# Choose an oxide for a light channel

An InGaAs-like channel (electron mass 0.043) is pressed against its gate oxide by a fixed field of 0.20 MV/cm. The wave leaks into the oxide, and this lowers the ground level relative to a hard wall. The specification allows a lowering of at most 25 meV, even if the barrier turns out 0.3 eV below its nominal height. The present oxide, P, fails. Three parameter sets are offered as replacements:

| Oxide | Mass $m_b$ | Barrier $U$ (eV) |
|---|---|---|
| Q | 0.50 | 3.1 |
| R | 0.25 | 3.1 |
| S | 0.15 | 2.2 |

Which one do you choose?

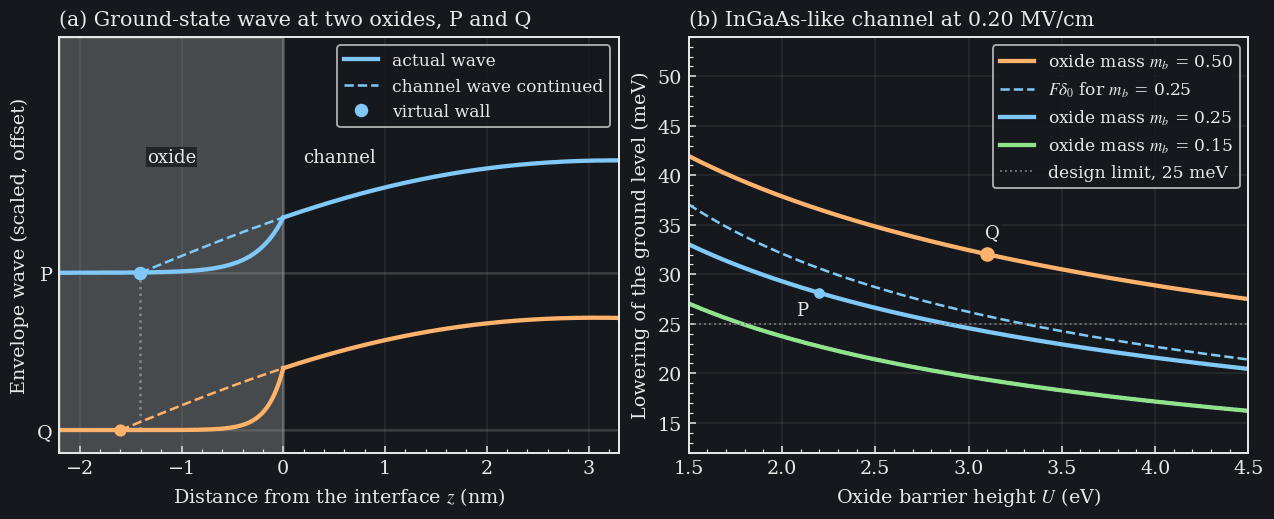

## Why Q is out

In panel (a), Q has the shorter tail in the oxide, yet its virtual wall, where the continued channel wave reaches zero, lies farther out. The level falls by the force times this distance. For P that is 20 meV/nm × 1.4 nm = 28 meV; the same product for Q gives the height of its dot in panel (b).

The kink at the interface explains the reversal. With $\psi'/m$ continuous, the slope of the wave $\psi$ drops on entering the light channel, and drops more when the oxide is heavy. A flatter channel wave extrapolates to zero farther away. To leading order the distance scales as $\sqrt{m_b/U}$, so doubling the mass calls for about double the barrier. Follow the orange curve down to P's height: it gets there near 4.3 eV, against P's 2.2 eV.

## R or S?

Both meet the limit at nominal height, so the tolerance decides. Find where each solid curve crosses the dotted line.

- **R:** the blue curve crosses near 2.9 eV. That leaves 0.2 eV of slack, less than required.
- **S:** the green curve crosses near 1.8 eV. That leaves 0.4 eV.

**Choose S.** Its margin is about 2 meV at nominal height, and 0.1 eV of barrier remains after the required tolerance is spent.

The mass has a tolerance too. At 2.2 eV the green and blue curves are about 5 meV apart for a mass difference of 0.10, so linear interpolation puts the limit at $m_b\approx0.19$. That allowance holds only at the nominal barrier; the two tolerances can't both be spent in full.

## What the margin covers

The curves assume a parabolic channel band and a fixed triangular well. If the charge follows the wave at $10^{12}$ cm⁻², P's lowering grows from 28 to about 36 meV, a change far larger than S's margin. The choice therefore holds for a fixed-potential specification; a self-consistent one needs a new calculation.

The matching rule is also an assumption. If $\psi'$ itself were continuous, the tail length would set the shift and Q would rank best, but S would still pass, at about 7 meV.